# How much does the "adiabatic" assumption matter for self-healing of a thin-electrode capacitor?

**Question**

My notes on self-healing give two relations. After a breakdown the capacitor falls from $V_1$ to $V_2$ and releases

$$W=\tfrac12 C\,(V_1^2-V_2^2),\qquad A=\frac{\eta W}{t_m q_m},$$

where $A$ is the area of electrode removed, $t_m$ the electrode thickness, $q_m$ the heat that vaporises unit volume of metal, and $\eta$ the fraction of $W$ that ends up in the removed metal. The second relation gives the radius of the hole for a current $I$ that spreads radially from the fault:

$$r_0=\frac{1}{2\pi t_m}\sqrt{\frac{\int I^2\,dt}{g}},$$

with $g$ the specific action of the metal. The fault heals if this radius holds off $V_2$.

The notes say "adiabatic" and move on. My case is a gold electrode, 100 nm thick, on 500 nm of evaporated SiO. The capacitance is 1 nF, and the voltage drops from 50 V to 30 V in 10 ns at constant current. Where does the assumption enter, and how much does the radius change without it?

---

**Answer**

In a model of your layout, heat leakage takes 5.9 percent off the radius, to first order. Most of that heat goes down into the oxide, and a smaller part flows outward along the metal. The change in radius looks modest, but it uses up 53 percent of the healing margin.

## Where the assumption enters

Take a ring of electrode at radius $r$. The current density there is $J=I/(2\pi r t_m)$. Let $h$ be the heat absorbed per unit volume, counted from the starting temperature, and $\rho$ the resistivity. If no heat leaves the ring,

$$\frac{dh}{dt}=\rho J^2 .$$

This line is the adiabatic assumption. Dividing by $\rho$ and integrating until $h=q_m$ gives

$$\int J^2\,dt=\int_0^{q_m}\frac{dh}{\rho}\equiv g .$$

Inserting $J$ and solving for $r$ gives your $r_0$. Inner rings reach $g$ first, so the edge of the hole moves outward, and $r_0$ is the ring that reaches $g$ just as the current stops.

In the energy balance the same assumption is hidden inside $\eta$. For constant $\rho$ we have $g=q_m/\rho$, and setting $A=\pi r_0^2$ gives

$$\eta_0=\frac{\rho\int I^2dt}{4\pi t_m W}=\frac{\rho I}{2\pi t_m (V_1+V_2)} .$$

The last form uses constant current, for which $It_p=C(V_1-V_2)$, with $t_p$ the duration of the discharge.

## Putting the leaks back

Let $\phi$ be the heat flux into the oxide, $k_m$ the thermal conductivity of the metal and $\theta$ its temperature rise. Then

$$\frac{dh}{dt}=\rho J^2-\frac{\phi}{t_m}+k_m\nabla^2\theta .$$

With constant $\rho$, integration up to $h=q_m$ now gives

$$\int J^2dt=g\,(1+\delta+\delta_s),$$

$$\delta=\frac{1}{t_mq_m}\int_0^{t_p}\phi\,dt,\qquad \delta_s=-\frac{k_m}{q_m}\int_0^{t_p}\nabla^2\theta\,dt .$$

The ring needs more action, so the hole is smaller:

$$r\simeq r_0\left(1-\frac{\delta+\delta_s}{2}\right).$$

To get both terms to first order, use the temperature history of the *adiabatic* problem. At the last ring, $h=q_m t/t_p$. I take a constant heat capacity $c_m$ per volume up to a vaporisation plateau at temperature rise $\theta_b$. The share of $q_m$ spent on warming is

$$a=\frac{c_m\theta_b}{q_m}.$$

So $\theta$ climbs linearly until $t=a t_p$, then stays at $\theta_b$ while the remaining heat vaporises the metal.

### Heat into the oxide

Treat the oxide as a half-space with conductivity $k_o$ and heat capacity $c_o$ per volume. If its surface jumps by $\Delta\theta$ and stays there, the flux after a time $t$ is

$$\phi=\frac{b\,\Delta\theta}{\sqrt{\pi t}},\qquad b=\sqrt{k_oc_o},$$

and the heat taken up by then is $2b\,\Delta\theta\sqrt{t/\pi}$. The linear climb is a sum of small jumps, each with the time $t_p-t'$ left to act:

$$\int_0^{t_p}\phi\,dt=\frac{2b}{\sqrt\pi}\,\frac{\theta_b}{a t_p}\int_0^{a t_p}\sqrt{t_p-t'}\,dt' .$$

Carrying out the integral,

$$\boxed{\;\delta=\frac{2F(a)}{\sqrt\pi}\,\frac{b\,\theta_b\sqrt{t_p}}{t_m q_m},\qquad F(a)=\frac{2\left[1-(1-a)^{3/2}\right]}{3a}\;}$$

The factor $F$ tends to 1 when warming takes a vanishing share of $q_m$, and equals $2/3$ when warming takes all of it.

### Heat along the metal

Heating goes as $J^2\propto 1/r^2$, so a ring at $r$ reaches the plateau at $t_b=a t_p r^2/r_0^2$. For rings at and just outside $r_0$,

$$\int_0^{t_p}\theta\,dt=\theta_b\left(t_p-\frac{t_b}{2}\right)=\theta_b t_p\left(1-\frac{a r^2}{2r_0^2}\right).$$

The Laplacian of $r^2$ in the plane is 4, hence

$$\delta_s=\frac{2a k_m\theta_b t_p}{r_0^2 q_m}.$$

Its sign is positive, so this is also a loss. The metal just inside $r_0$ disappears before $t_p$, but that does not disturb the result. It was already at $\theta_b$, like its neighbour, so no heat was flowing between them.

## Numbers for your layout

The following are assumed parameters of a model metal on a model oxide. The resulting sizes belong to this model and are not measured properties of gold or SiO.

| Assumed parameter | Value |
|---|---|
| heat to vaporise the metal, $q_m$ | 4 × 10¹⁰ J/m³ |
| metal heat capacity, $c_m$ | 3 × 10⁶ J/(m³ K) |
| temperature rise at the plateau, $\theta_b$ | 2500 K |
| metal resistivity, $\rho$ | 5 × 10⁻⁷ Ω m |
| metal thermal conductivity, $k_m$ | 100 W/(m K) |
| oxide thermal conductivity, $k_o$ | 1.2 W/(m K) |
| oxide heat capacity, $c_o$ | 1.8 × 10⁶ J/(m³ K) |
| oxide relative permittivity | 5 |
| field the bared gap can hold, $E_s$ | 30 V/µm |

**Adiabatic radius.** The current is $I=C(V_1-V_2)/t_p=$ 2.00 A. With $g=q_m/\rho=$ 8.00 × 10¹⁶ A² s/m⁴, this gives $r_0=$ 1.13 µm.

**Oxide loss.** Here $a=$ 0.188 and $F=$ 0.952, so $\delta=$ 0.0986.

**Sideways loss.** $\delta_s=$ 0.0185, which is smaller than $\delta$.

**Corrected radius.** $r=$ 1.06 µm.

Now apply the healing condition. The gap from the fault to the metal edge must be at least $V_2/E_s=$ 1.00 µm. Both radii pass, but the distance by which they pass shrinks from 130 nm to 59 nm. Ignoring heat loss here therefore overstates the margin by a much larger percentage than the radius.

Electrode thickness $t_m$ is varied in the plot, which shows both radii for a current of 2.00 A lasting 10 ns, with $V_2=$ 30 V and the assumed parameters of the table held fixed. Both radii shrink as the electrode gets thicker, and the corrected one falls below the required gap first. Between the two crossings, the adiabatic formula predicts healing where the corrected radius is already too small.

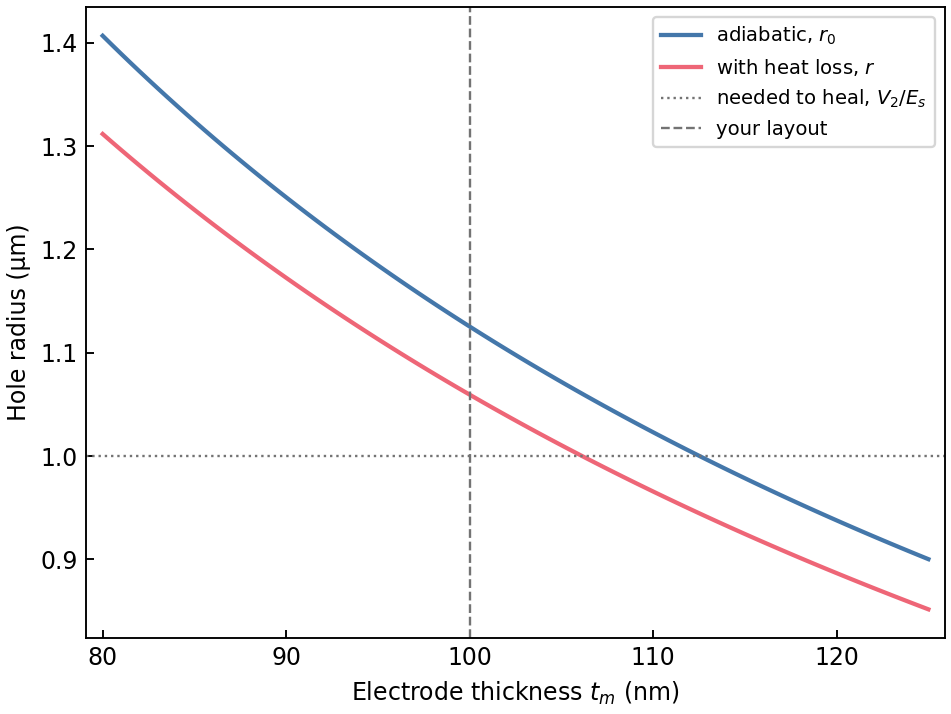

In the energy balance, $W=$ 0.800 µJ and $\eta_0=$ 0.0199. Since $A\propto r^2$, the leaks lower this to $\eta_0(1-\delta-\delta_s)=$ 0.0176.

## Is first order enough here?

The oxide term can be tested by putting the loss back into the warming stage. Measure time in units of $t_p$ as $\tau$, and let $p=\rho J^2t_p/q_m$ be the heating power relative to the adiabatic requirement. With $\lambda=b\sqrt{t_p}/(c_mt_m)$, the warming stage including the oxide loss is

$$\frac{c_m\theta}{q_m}=\frac{p}{\lambda^2}\left[e^{\lambda^2\tau}\operatorname{erfc}(\lambda\sqrt\tau)-1+2\lambda\sqrt{\tau/\pi}\right].$$

Set $p=1+\delta$. The plateau is then reached at $\tau=$ 0.199 instead of 0.188. Recomputing the heat lost along this slower climb gives $\delta=$ 0.0985, within 1 percent of the first-order value. The delay barely matters, because most of the loss happens on the plateau.

## What the estimate rests on

- **The oxide acts as a half-space.** Even if its surface were at $\theta_b$ for the whole pulse, the rise at a depth equal to your oxide thickness would be 1.5 × 10⁻⁵ of $\theta_b$. The diffusion length $\sqrt{k_ot_p/c_o}$ is 82 nm, well below $r_0$, so I treated the flow into the oxide as vertical.
- **The full current crosses the rings near the hole.** A round plate with your capacitance has a radius of 1.90 mm, far larger than $r_0$.
- **The capacitor can drive this current.** When the edge of the hole is at $r=t_m$, the radial voltage drop in the electrode is 15.7 V, and it falls as the hole grows. That is below $V_2$, so some voltage remains for the discharge channel, provided the voltage drop in the lower electrode can be neglected, as I assume.
- **Other premises.** The temperature is uniform through the electrode thickness, and its top surface loses no heat. The metal stays in place and keeps its resistivity until $h=q_m$. The discharge bridges the bared gap without heating the ring, and the lower electrode stays intact.

## How it scales

Inserting $r_0$ into the sideways term removes the pulse length:

$$\delta\propto\frac{\sqrt{t_p}}{t_m},\qquad \delta_s=\frac{8\pi^2a k_m\theta_b t_m^2}{\rho I^2}.$$

At fixed current and pulse length, halving the electrode thickness doubles the oxide term and cuts the sideways term to a quarter. At fixed current and thickness, a discharge four times as long doubles the oxide term and leaves the sideways term unchanged. These rules hold while both terms stay small and the premises above still apply. Within that range, the adiabatic formula needs the oxide correction most when the electrode is thin and the discharge is slow.